# Choosing a capacitor to fit a modulus peak below 1 MHz

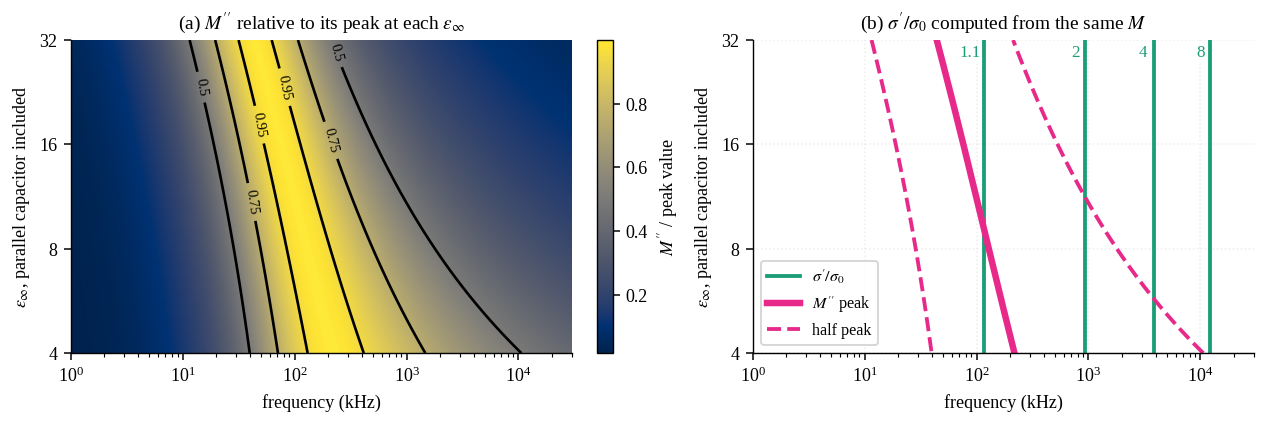

**Need.** A sodium silicate glass plate near 400 K has $\varepsilon_\infty = 8$, the permittivity of everything faster than its mobile ions. Your analyser stops at 1 MHz. You want both half-height points of the peak in $M''$, the imaginary part of the inverse permittivity, inside that range. A lossless capacitor $C$ in parallel raises the effective $\varepsilon_\infty$ by $C/C_0$, where $C_0 = 0.885$ pF is the capacitance of the empty electrode gap. Which $C$ do you choose?

**Choice.** In panel (b), the right dashed curve marks the upper half-height point. At $\varepsilon_\infty = 8$ it lies beyond $10^3$ kHz. Follow it upward until it crosses $10^3$ kHz: the height of that crossing is the smallest value that works. Choose 16, which lies safely above it:

$$C = (16-8)\times 0.885\ \text{pF} \approx 7.1\ \text{pF}.$$

The upper point now sits near 500 kHz, a margin of about a factor of two in frequency. The curves come from a random-barrier model with rough typical values for such a glass, so the margin is worth having.

**What the capacitor did to the width.** Between the dashed curves, the peak spans about 1.8 decades at 8 and about 1.4 at 16. Many researchers would read such narrowing as a change in how the ions move. Here the ions are the same, and the teal lines show it. They mark where the real conductivity $\sigma'$ reaches fixed multiples of its dc value $\sigma_0$; compare their course with that of the magenta curves. An ideal capacitor carries no in-phase current, so it cannot alter $\sigma'$. It moves the peak towards the conductivity plateau, and the upper flank then covers less of the rise.

**What to report.** Quote the peak width only together with the total $\varepsilon_\infty$, and compare ions through $\sigma'$. The capacitor completes the peak but adds no ionic information: with or without it, your data end just past the teal line marked 2.